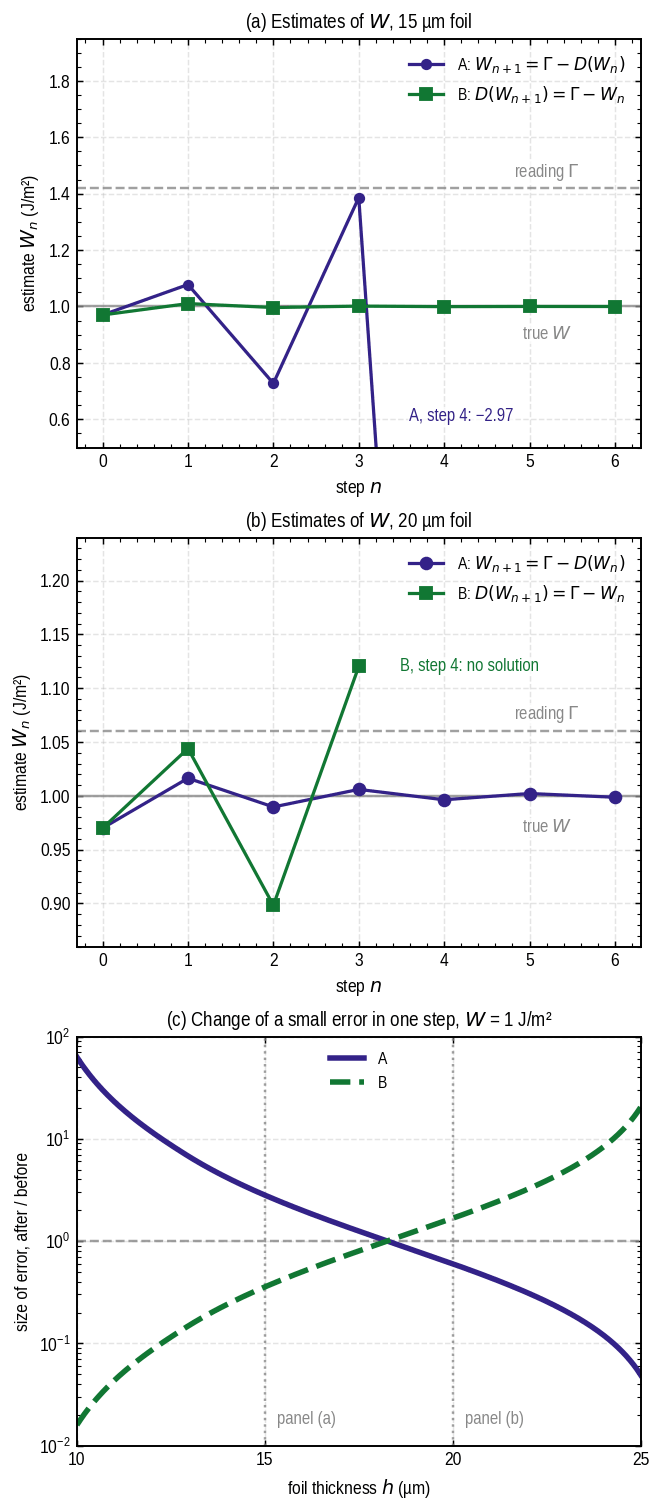

The readings are synthetic: a model of steady peeling of soft iron foil (elastic–perfectly plastic, rigid root, no residual stress) was run with work of adhesion $W=1$ J/m². Schemes A and B try to recover $W$ from the toughness $\Gamma=W+D(W)$, where $D$ is the bending loss.

**1. Which scheme suits which foil, and why do the two curves in (c) mirror each other?**

B settles on the 15 µm foil, A on the 20 µm foil. Linearised about the true $W$, A multiplies an error by $-D'(W)$ and B by $-1/D'(W)$. The sizes are reciprocal, hence the mirror symmetry about 1 on a logarithmic axis. The minus signs make the estimates alternate about the grey line. The choice between A and B changes at the thickness where the curves cross.

**2. In (a), the gap between the two grey lines is less than half of $W$. Why can't A treat so modest a loss as a correction?**

The gap shows $D$, but convergence depends on $D'$. At 15 µm the solid curve in (c) lies just below 3: raising $W$ by 0.01 J/m² adds nearly 0.03 J/m² of loss, because stronger adhesion forces a tighter plastic bend at the root. A small loss can therefore be a steep one. At the crossing, $D'=1$, so a small increase in $W$ raises $\Gamma$ by twice as much.

**3. What physical constraint stops B after step 3 in (b), and where does the same constraint act on A in (a)?**

Compare B's last square with the reading line. The next step would need $D=\Gamma-W_3\approx1.06-1.12=-0.06$ J/m², but the loss cannot be negative.

For A, $D\ge0$ acts as a ceiling: no new estimate can exceed $\Gamma$. Its step 3 lands just under that ceiling because the loss evaluated at step 2 is almost zero. The ceiling gives no protection from below. At step 3 the model loss is about $1.42+2.97=4.39$ J/m², which sends the next estimate far below zero.

**4. Suppose a third scheme, C, averages the current estimate with A's proposal: $W_{n+1}=\tfrac12[W_n+\Gamma-D(W_n)]$. Where does it beat both?**

Write $s=D'(W)$, the height of the solid curve. C multiplies a small error by $(1-s)/2$, which vanishes exactly where A and B cross, the place where neither reduces a small error to first order.

- C beats A when $|1-s|/2<s$, so $s>1/3$.
- C beats B when $|1-s|/2<1/s$, so $s<2$.

Reading those heights off the solid curve gives about 22 and 16 µm. For small errors at this $W$, B is therefore fastest on the thinner foils drawn, C between these limits, and A on the thicker ones. Panel (b)'s foil falls in C's range: with $s\approx0.6$, C leaves about 0.2 of the error per step, where A leaves 0.6.